**The large tunnelling exponent behind the Brinkman–Dynes–Rowell parabola**

**Result and conventions**

Electrode 1 is aluminium, electrode 2 is gold, and an oxide of thickness d lies between them. At zero bias the barrier stands φ₁ above the common Fermi level at electrode 1 and φ₂ at electrode 2. Its mean height is φ = (φ₁ + φ₂)/2 and its asymmetry is Δφ = φ₂ − φ₁.

V is the potential of electrode 2 relative to electrode 1, q > 0 is the elementary charge, and u = qV. The current density J counts as positive when electrons flow from 1 to 2, and G = dJ/dV. The Brinkman–Dynes–Rowell result is

G(V)/G(0) = 1 − P₀u + Q₀u²
P₀ = A₀Δφ/(16φ^(3/2)), Q₀ = 9A₀²/(128φ), A₀ = 4√(2m)·d/(3ħ)

The parabola has its minimum at u₀ = P₀/(2Q₀) = 4Δφ/(9A₀√φ).

The assumption examined here is that the tunnelling exponent is large. For a rectangular barrier of height φ, an electron at the Fermi level has the exponent

λ = 2d√(2mφ)/ħ = (3/2)A₀√φ

In terms of λ, P₀ = λΔφ/(24φ²), Q₀ = λ²/(32φ²) and u₀ = 2Δφ/(3λ). Each coefficient is the leading power of λ. The next power is derived below.

**Premises that stay in place**

- The temperature is zero, and the transverse momentum is conserved.
- Electrons have the same mass m in the electrodes and in the barrier.
- The emitter bands are taken to extend downwards without limit.
- The field in the oxide is uniform, and there is no image force.
- The transmission is D = exp(−S), with the WKB exponent S and a prefactor of one.
- P is kept to first order in Δφ, and Q to zeroth order.

**From transmission to conductance**

Let ε be the energy of motion normal to the film, measured from the midpoint between the two Fermi levels. These levels then lie at +u/2 and −u/2. Define

N(e,u) = ∫ D(ε,u) dε, from ε = −∞ to e

Summing over the transverse states gives, with a constant K,

J = K ∫ N(e,u) de, from e = −u/2 to u/2

Expand N in e about zero. The odd powers integrate to zero, so

J/K = u·N(0,u) + (u³/24)·∂D/∂ε + O(u⁵)

with ∂D/∂ε taken at ε = 0. Differentiating with respect to u gives G(V)/G(0) = 1 − Pu + Qu² + …, where

P = −2N_u/N
Q = [(3/2)N_uu + (1/8)∂D/∂ε]/N

Subscripts denote derivatives with respect to u, and everything is evaluated at e = ε = u = 0.

**The exponent of the trapezoid**

Measured from the same midpoint, the barrier edges are φ₁ + u/2 and φ₂ − u/2. Their mean is φ and their difference is Δφ − u. With h = φ − ε,

S = (3/2)A₀ ∫ √(h + (Δφ − u)(s − 1/2)) ds, from s = 0 to 1

To second order in Δφ − u this is

S = (3/2)A₀[√h − (Δφ − u)²/(96h^(3/2))]

At u = 0, to the orders in Δφ stated above,

D = exp(−(3/2)A₀√h)
∂D/∂u = −A₀Δφ/(32h^(3/2))·D
∂²D/∂u² = A₀/(32h^(3/2))·D

**Where the assumption enters**

N, N_u and N_uu are integrals over all electrons below ε = 0, that is, over h from φ to infinity. For large λ, D falls off within a narrow energy range below ε = 0. The leading-order treatment therefore makes three replacements:

1. ln D becomes a straight line in ε with slope λ/(2φ), so that N = (2φ/λ)D(0).
2. The factor h^(−3/2) is frozen at φ^(−3/2).
3. The term with N_uu is dropped from Q, because it is smaller than the other term by one power of λ.

The first two give P = P₀, and the first and third give Q = Q₀.

**Dropping it**

Substitute h = φy². Both integrals can then be done without the replacements:

N = 2φ ∫ y·exp(−λy) dy = (2φ/λ)·exp(−λ)·(1 + 1/λ)
∫ h^(−3/2)·D dh = (2/√φ) ∫ y⁻²·exp(−λy) dy = (2/√φ)·E₂(λ)

The y integrals run from 1 to infinity, and E₂ is the exponential integral of order 2. With g = λ·exp(λ)·E₂(λ), the coefficients become

P/P₀ = g/(1 + 1/λ)
Q/Q₀ = (1 + g/λ)/(1 + 1/λ)

For large λ, g = 1 − 2/λ + 6/λ² − …, and therefore

P/P₀ = 1 − 3/λ + O(1/λ²)
Q/Q₀ = 1 − 2/λ² + O(1/λ³)

The first correction thus changes the linear term and leaves the quadratic term alone:

**G(V)/G(0) = 1 − P₀(1 − 3/λ)·qV + Q₀·(qV)²**

**qV_min = (2Δφ/(3λ))·(1 − 3/λ)**

The 3/λ has a direct reading. To leading order, the tunnelling electrons sit on average 2φ/λ below ε = 0, so they meet a barrier that is higher by this amount. The effect of the tilt scales as h^(−3/2), which lowers it by the fraction (3/2)(2/λ) = 3/λ.

In Q, two first-order changes cancel. The larger N lowers Q by the fraction 1/λ, and the N_uu term raises it by the same fraction.

Dropping the three replacements gives the full ratios P/P₀ and Q/Q₀, which depend on λ alone and are plotted against it here, together with the first correction 1 − 3/λ. As λ decreases, the linear coefficient falls well below its leading-order value, while the quadratic one stays close to it. The first correction follows P/P₀ at large λ and overstates the reduction at small λ.

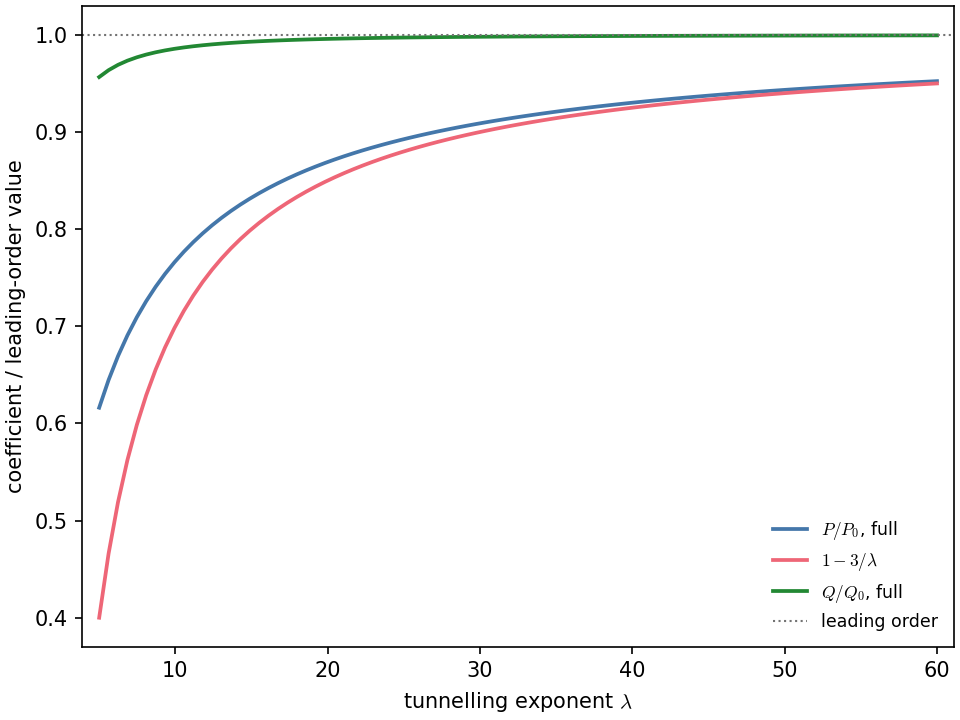

**Size in the Al/AlOx/Au junction**

The compiled work functions are 4.31 eV for Al(100) (Tran, 2019) and 5.33 eV for Au(111) (Patra, 2017). The model assumes aligned vacuum levels, with no interface dipoles and no oxide charge. The asymmetry is then the difference of the work functions, Δφ = 1.02 eV. Further assumed parameters are a mean barrier φ = 2 eV, a thickness d = 2 nm and the free-electron mass for m.

These inputs give λ = 29.0 and 3/λ = 10.4 per cent. The coefficients, per volt and per volt squared, are:

- linear, leading order: qP₀ = 0.308 V⁻¹
- linear, with the first correction: 0.276 V⁻¹
- quadratic, unchanged at this order: q²Q₀ = 6.56 V⁻²

The minimum lies at positive V, with gold positive. Its position depends on the treatment as follows:

- leading order: 23.5 mV
- with the factor 1 − 3/λ: 21.0 mV
- with the full ratios P/P₀ and Q/Q₀: 21.3 mV
- numerical integration over the trapezoid, without expanding in Δφ: 21.3 mV

The last value keeps all the other premises. The first correction reproduces the shift from the leading-order value to this one to within a quarter of the shift.

**What it does to an extracted asymmetry**

Suppose λ is known and Δφ is read from the position of the minimum. The leading-order formula gives Δφ = (3/2)λ·qV_min. Applied to the first-corrected minimum of this model, it returns 0.914 eV instead of the 1.02 eV that was put in. Dividing by 1 − 3/λ restores the input value.

At fixed φ and m, λ is proportional to d. Halving the thickness therefore doubles the fractional correction 3/λ.